# Steady amorphous thickness beneath a sputtered surface

## Statement

An ion beam that activates a surface for bonding displaces atoms beneath the surface and also erodes the surface. Let each ion make $\nu$ displacements, distributed in depth $z$ as $e^{-z/L}/L$, and let it remove $Y$ atoms. Let the crystal become amorphous at $x_c$ displacements per atom, and define

$$R=\frac{\nu}{Y x_c}. \tag{1}$$

Under the premises listed below, the thickness of the amorphous layer rises with fluence toward the steady value

$$d=L\ln R=L\ln\frac{\nu}{Y x_c}\qquad (R>1). \tag{2}$$

For $R\le 1$ no amorphous layer forms. Neither the ion flux nor the atomic density enters the steady thickness.

Equation (2) is a case of a general statement. Let the displacements have a depth distribution $f(z)\ge 0$ with unit integral, and let $F(z)$ be the fraction of them made deeper than $z$. The steady number of displacements per atom at depth $z$, and the condition that fixes $d$, are

$$x(z)=\frac{\nu}{Y}\,F(z),\qquad F(d)=\frac1R,\qquad F(z)=\int_z^\infty f(u)\,du. \tag{3}$$

A model of three layers reproduces these values of $x$ exactly at its three sampling depths, and for the exponential distribution it returns Eq. (2). That model is solved first. The proof for a continuous solid and the comparison of the two follow.

## Premises and conventions

1. The solid fills a half-space and has a plane surface. The depth $z$ is measured inward from the present surface, so the origin moves as the surface recedes.
2. The ion flux $J$, in ions per unit area and time, is uniform across the surface. The fluence is $\Phi=\int J\,dt$.
3. Each ion removes $Y>0$ atoms from the surface. With $n$ atoms per unit volume, the eroded depth is $s=Y\Phi/n$ and the surface recedes at the speed $v=JY/n$. All atoms of a compound are counted alike, and the ions add no volume.
4. The dose $x$ of an element of material is the number of displacements made in it divided by its number of atoms. Repeated displacements of one atom all count, so $x$ can exceed one. A fluence $d\Phi$ adds $\nu f(z)\,d\Phi/n$ to the dose at depth $z$.
5. The dose stays with the element of material that received it. It does not diffuse and does not recover.
6. Material is amorphous where $x\ge x_c$ and crystalline elsewhere.
7. The quantities $n$, $\nu$, $Y$ and $f$ are the same for amorphous and crystalline material. They and $x_c$ are independent of flux and fluence.
8. The crystal is undamaged before irradiation, unless an initial dose is stated.

The abbreviation $A=\nu/Y$ denotes the number of displacements made per atom removed, so that $R=A/x_c$.

## The three-layer model

### Definition

Divide the top of the solid into three layers of thickness $a$, labelled $k=0,1,2$ from the surface inward. Each holds $na$ atoms per unit area and carries a single dose $x_k$. Beneath them lies a supply of undamaged crystal.

Layer $k$ receives a fraction $w_k$ of the displacements. Layers 0 and 1 receive those made within their own depth intervals. Layer 2 receives all those made deeper than $2a$, so that none is lost. For the exponential distribution $F(z)=e^{-z/L}$, and with $q=e^{-a/L}$ the fractions are

$$w_0=1-q,\qquad w_1=q(1-q),\qquad w_2=q^2. \tag{4}$$

Their sum is one.

Erosion proceeds in cycles of two steps. In the first step the layers stay in place and receive the fluence $\Phi_a=na/Y$, which is the fluence needed to sputter one layer. The dose of layer $k$ rises by

$$\frac{\nu w_k\Phi_a}{na}=A\,w_k. \tag{5}$$

In the second step layer 0 is removed, layers 1 and 2 take the labels 0 and 1, and an undamaged layer enters as layer 2.

The flux sets the duration $\Phi_a/J$ of a cycle, but it is absent from Eq. (5). Doubling the flux doubles the rate of damage and halves the time that a layer spends in each position. The density cancels as well: a denser layer needs proportionally more ions for its removal and shares their displacements among proportionally more atoms.

### Solution

Let $x_k^{(m)}$ be the doses at the end of the irradiation step of cycle $m$, before the removal. Each layer inherits the dose of the position beneath it and gains the amount in Eq. (5). For the column vectors $\mathbf x$ and $\mathbf w$ this reads

$$\mathbf x^{(m)}=S\,\mathbf x^{(m-1)}+A\,\mathbf w,\qquad S=\begin{pmatrix}0&1&0\\0&0&1\\0&0&0\end{pmatrix}. \tag{6}$$

Starting from $\mathbf x^{(0)}=0$, three iterations give

$$\mathbf x^{(1)}=A\begin{pmatrix}1-q\\ q(1-q)\\ q^2\end{pmatrix},\quad \mathbf x^{(2)}=A\begin{pmatrix}1-q^2\\ q\\ q^2\end{pmatrix},\quad \mathbf x^{(3)}=A\begin{pmatrix}1\\ q\\ q^2\end{pmatrix}. \tag{7}$$

Since $S^3=0$, further cycles change nothing. A dose $\mathbf x_{\mathrm i}$ present before the first irradiation step would add $S^{m-1}\mathbf x_{\mathrm i}$ to $\mathbf x^{(m)}$. This term vanishes for $m\ge4$ because all three original layers have then been replaced. The steady state is therefore unique, and an undamaged crystal reaches it in the third cycle. With $\mathbb 1$ the unit matrix, it is

$$\mathbf x=A(\mathbb 1-S)^{-1}\mathbf w=A(\mathbb 1+S+S^2)\,\mathbf w,\qquad x_k=A\sum_{j=k}^{2}w_j=A\,q^k. \tag{8}$$

The sum records the history of a layer: it has spent one cycle in its present position and one in each deeper position. The top layer has occupied all three positions and leaves with the dose $A$, whatever the weights are.

### Amorphous thickness

Layer $k$ is amorphous when $Aq^k\ge x_c$, that is, when $R\ge q^{-k}$. The dose falls with $k$, so the amorphous layers form one block at the surface. Their number $M$ before the removal step is as follows.

| Range of $R$ | Amorphous layers | $M$ |
|---|---|---|
| $R<1$ | none | 0 |
| $1\le R<q^{-1}$ | 0 | 1 |
| $q^{-1}\le R<q^{-2}$ | 0 and 1 | 2 |
| $q^{-2}\le R$ | 0, 1 and 2 | 3 |

Each further layer requires $R$ to grow by the same factor $q^{-1}=e^{a/L}$. Equal steps of thickness for equal factors in $R$ are the discrete form of the logarithmic law. One layer shows the threshold $R=1$, and two layers give one ratio of successive thresholds. Three layers are the fewest that give two such ratios and can show their equality.

The condition $R\ge q^{-k}$ is the same as $ka\le L\ln R$. For $1\le R<q^{-3}$, where $L\ln R$ is less than the depth $3a$ of the stack, counting the layers gives

$$M=1+\left\lfloor\frac{L}{a}\ln R\right\rfloor, \tag{9}$$

with $\lfloor y\rfloor$ the largest integer not exceeding $y$. The removal step takes away one amorphous layer and the next irradiation step restores it. The thickness thus alternates between $(M-1)a$ and $Ma$, and by Eq. (9)

$$(M-1)\,a\le L\ln R<M a. \tag{10}$$

The doses locate the threshold within this interval. By Eq. (8), $\ln x_k$ is a linear function of the depth $ka$. The straight line through two neighbouring values, with $k=0$ or $k=1$, reaches $\ln x_c$ at the depth

$$d=ka+a\,\frac{\ln(x_k/x_c)}{\ln(x_k/x_{k+1})}=ka+L\left(\ln R-\frac{ka}{L}\right)=L\ln R. \tag{11}$$

The layer thickness $a$ has cancelled, and the result is Eq. (2).

## Proof for the continuous solid

### Any depth distribution

Consider an element of material that lies at depth $z$ when the eroded depth is $s$. At an earlier stage, with eroded depth $s'$, it lay at the depth $z+s-s'$. A further erosion $ds'$ takes the fluence $d\Phi=n\,ds'/Y$. By premise 4 this fluence adds $A f(z+s-s')\,ds'$ to the dose of the element. By premise 5 the contributions add without loss:

$$x(z,s)=A\int_0^s f(z+s-s')\,ds'=A\,[F(z)-F(z+s)]. \tag{12}$$

Time does not appear in Eq. (12). The dose depends on the irradiation through the fluence alone, also when the flux varies during the exposure.

Because $f$ is non-negative and has a finite integral, $F(z+s)$ falls to zero as $s$ grows. The dose at each depth therefore rises toward $AF(z)$, which is the first part of Eq. (3).

The largest steady dose is $A$, at the surface. For $R<1$ it lies below $x_c$, and the solid remains crystalline. For $R>1$, suppose that $F$ decreases strictly wherever it is positive. The equation $AF(d)=x_c$ then has one root, and the material above that depth is amorphous. This proves the second part of Eq. (3).

The result is also a balance of displacements. In the steady state $JY$ atoms per unit area and time cross the plane at depth $z$ toward the surface, each carrying the dose $x(z)$. They carry away the $J\nu F(z)$ displacements made beneath that plane, so $JYx(z)=J\nu F(z)$. The flux multiplies both sides and cancels.

### The exponential distribution

With $F(z)=e^{-z/L}$, Eq. (12) becomes

$$x(z,s)=A\,e^{-z/L}\left(1-e^{-s/L}\right). \tag{13}$$

Let $\Phi_L=nL/Y$ be the fluence that erodes the depth $L$, so that $s/L=\Phi/\Phi_L$. For $R\le1$ the dose stays below $x_c$ at every finite fluence. For $R>1$ the surface reaches $x_c$ at the onset fluence

$$\Phi_0=\Phi_L\ln\frac{R}{R-1}. \tag{14}$$

Beyond the onset, setting $x=x_c$ in Eq. (13) gives the thickness

$$d(\Phi)=L\ln\left[R\left(1-e^{-\Phi/\Phi_L}\right)\right]. \tag{15}$$

It increases with $\Phi$ and tends to $L\ln R$, which proves Eq. (2).

The remaining distance to the steady thickness is $-L\ln(1-e^{-\Phi/\Phi_L})$, which does not contain $R$. It falls to a chosen tolerance $\delta<d$ at the fluence

$$\Phi_\delta=-\Phi_L\ln\left(1-e^{-\delta/L}\right). \tag{16}$$

The limit $Y\to0$ of Eq. (15) at fixed fluence gives the thickness without erosion,

$$d_0(\Phi)=L\ln\frac{\nu\Phi}{nLx_c}, \tag{17}$$

for fluences at which the argument exceeds one. This thickness grows without bound, so erosion is the cause of the limit in Eq. (2).

## Comparison of the model with the general statement

**Steady doses.** For any distribution the rule that led to Eq. (4) gives $w_0=1-F(a)$, $w_1=F(a)-F(2a)$ and $w_2=F(2a)$. The sum in Eq. (8) then telescopes to

$$x_k=A\,F(ka). \tag{18}$$

This is Eq. (3) at the top of layer $k$, for every value of $a$. The two descriptions agree because an element moving continuously through a depth interval collects $A$ times the integral of $f$ over that interval. A layer resting in that interval for one cycle collects the same amount.

**Transient doses.** After the fluence $m\Phi_a$, Eq. (13) gives

$$x(ka,ma)=A\left(q^k-q^{k+m}\right). \tag{19}$$

For $m\ge1$ this equals the entry of Eq. (7) when $k+m\le2$. When $k+m\ge3$ the layer has been irradiated in position 2, where it received the whole tail of the distribution in one cycle. Its dose is then $Aq^k$, which exceeds the continuous value by $Aq^{k+m}$.

**More layers.** With $N$ layers, of which the last takes the tail $q^{N-1}$, the shift matrix obeys $S^N=0$ and the same summation gives $x_k=Aq^k$. Equations (9) and (10) then hold for $0\le L\ln R<Na$. As $a\to0$ at a fixed stack depth greater than $d$, both bounds in Eq. (10) tend to $d$.

## Numerical example

Take a model crystal that stands for 4H silicon carbide under argon ions of 1.5 keV. The ion energy and the identity of the target enter through the parameters in the table. All of these are assumed, and the results belong to the model.

| Assumed parameter | Symbol | Value |
|---|---|---|
| Displacements per ion | $\nu$ | 16 |
| Sputter yield, atoms per ion | $Y$ | 0.8 |
| Decay length of the damage | $L$ | 1.2 nm |
| Critical dose, displacements per atom | $x_c$ | 0.4 |
| Atomic density | $n$ | 10²³ cm⁻³ |

These values give $A$ = 20 and $R$ = 50. Since $R>1$, a layer forms, and Eq. (2) gives its steady thickness as $d$ = 4.69 nm.

### Three layers

With an assumed layer thickness $a$ = 3 nm, the ratio is $q$ = 0.0821 and one cycle takes the fluence 3.75 × 10¹⁶ cm⁻². The table lists the doses from the recursion (6). The continuous values from Eq. (19) stand in parentheses.

| Cycle $m$ | $k=0$ | $k=1$ | $k=2$ |
|---|---|---|---|
| 1 | 18.36 (18.36) | 1.507 (1.507) | 0.1348 (0.1237) |
| 2 | 19.87 (19.87) | 1.642 (1.631) | 0.1348 (0.1339) |
| 3 | 20.00 (19.99) | 1.642 (1.641) | 0.1348 (0.1347) |
| Steady | 20.00 (20.00) | 1.642 (1.642) | 0.1348 (0.1348) |

In the steady state layers 0 and 1 lie above the critical dose and layer 2 lies below it, so $M=2$. The thickness alternates between 3.0 nm and 6.0 nm. Equation (11), applied to layers 1 and 2, gives 4.69 nm, equal to the value from Eq. (2).

The three layers become amorphous at $R=1$, at $R$ = 12.2 and at $R$ = 148. Varying $R$ at fixed $L$ and $a$ gives one case in each of the three amorphous ranges.

| $R$ | $M$ | $(M-1)a$ in nm | $L\ln R$ in nm | $Ma$ in nm |
|---|---|---|---|---|
| 5 | 1 | 0 | 1.93 | 3.0 |
| 50 | 2 | 3.0 | 4.69 | 6.0 |
| 500 | 3 | 6.0 | 7.46 | 9.0 |

Each row satisfies Eq. (10). For the original value of $R$, a stack of 12 layers with an assumed thickness of 0.5 nm has $M$ = 10. It narrows the bounds to 4.5 nm and 5.0 nm.

### Fluence and flux

In the continuous solid the fluence scale is $\Phi_L$ = 1.50 × 10¹⁶ cm⁻², and amorphisation begins at $\Phi_0$ = 3.03 × 10¹⁴ cm⁻². Equations (15) and (17) give the growth with and without erosion.

| Fluence in cm⁻² | Eroded depth in nm | $d(\Phi)$ in nm | $d_0(\Phi)$ in nm |
|---|---|---|---|
| 1.0 × 10¹⁵ | 0.0800 | 1.40 | 1.44 |
| 1.0 × 10¹⁶ | 0.800 | 3.83 | 4.21 |
| 1.0 × 10¹⁷ | 8 | 4.69 | 6.97 |

By Eq. (16) the thickness comes within $\delta$ = 0.1 nm of its steady value at $\Phi_\delta$ = 3.79 × 10¹⁶ cm⁻², after 3.03 nm of material has been removed. At a flux of 1.0 × 10¹⁴ cm⁻² s⁻¹ this takes 379 s. At 1.0 × 10¹⁵ cm⁻² s⁻¹ it takes 37.9 s. Both exposures approach the same thickness of 4.69 nm.

The amorphous thickness is plotted against fluence, with erosion from Eq. (15) and without it from Eq. (17), for the model crystal with $L$ = 1.2 nm and $R$ = 50. The two curves rise almost together from the onset and separate as the fluence approaches $\Phi_L$. Beyond $\Phi_L$ the thickness with erosion levels off at $L\ln R$ = 4.69 nm, while the thickness without erosion keeps growing by 2.76 nm for each factor of ten in fluence.

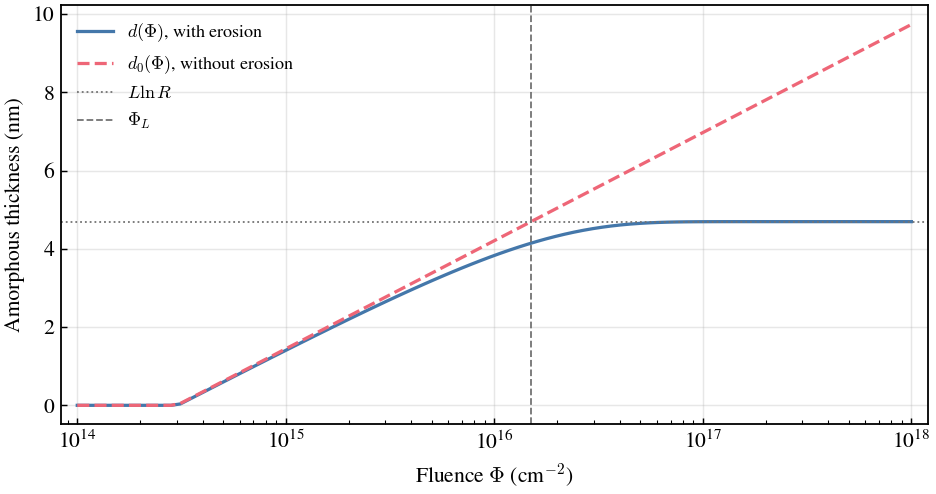

## Consequences

**Dependence on the parameters.** At fixed $R$ the thickness is proportional to $L$. Halving $\nu$, doubling $Y$ or doubling $x_c$ each lowers it by $L\ln2$, provided that $R>2$. In the example this step is 0.832 nm.

**Shape of the distribution.** Independence of flux follows from Eq. (12) for any distribution, whereas the logarithm comes from the exponential tail. A uniform distribution over $0<z<2L$ has the same mean depth $L$, and its tail is $F=1-z/(2L)$ in that interval. Equation (3) then gives $d=2L(1-1/R)$, which is 2.35 nm in the example.

**Earlier damage.** An initial dose $x_{\mathrm i}(z)$, such as one assigned to a thinning step, moves with the material and adds $x_{\mathrm i}(z+s)$ to Eq. (12). If it vanishes below a depth $z_{\mathrm i}$, this term is zero throughout the solid once $s>z_{\mathrm i}$. The steady thickness is unchanged.

**Joining two crystals.** Let two dissimilar crystals, each with $R>1$, be sputtered to their steady states and joined by a contact that changes neither layer. The amorphous interlayer then has the thickness $L_1\ln R_1+L_2\ln R_2$, where the subscripts label the crystals. It is independent of the flux used on either side.

**Recovery.** The role of premise 5 follows from replacing it by a decay of the dose with a time constant $\tau$, with premise 6 applied to the dose that remains. At constant flux the material moves toward the surface at the speed $v$, so the steady dose obeys

$$-v\,\frac{dx}{dz}=\frac{J\nu}{nL}\,e^{-z/L}-\frac{x}{\tau}. \tag{20}$$

The homogeneous solution $e^{z/(v\tau)}$ grows with depth and is excluded by the condition $x\to0$ deep in the crystal. The remaining solution, and the thickness that follows from it, are

$$x(z)=\frac{A\,e^{-z/L}}{1+J_\tau/J},\qquad d=L\ln\frac{R}{1+J_\tau/J},\qquad J_\tau=\frac{nL}{Y\tau}. \tag{21}$$

For $R>1$ a layer now forms when $J>J_\tau/(R-1)$. With an assumed $\tau$ = 100 s, the model crystal has $J_\tau$ = 1.50 × 10¹⁴ cm⁻² s⁻¹. The lower and higher fluxes of the example then give 3.59 nm and 4.53 nm. The flux enters through the ratio $J_\tau/J=L/(v\tau)$ of the time needed to erode the depth $L$ to the recovery time, and Eq. (21) reduces to Eq. (2) as this ratio tends to zero.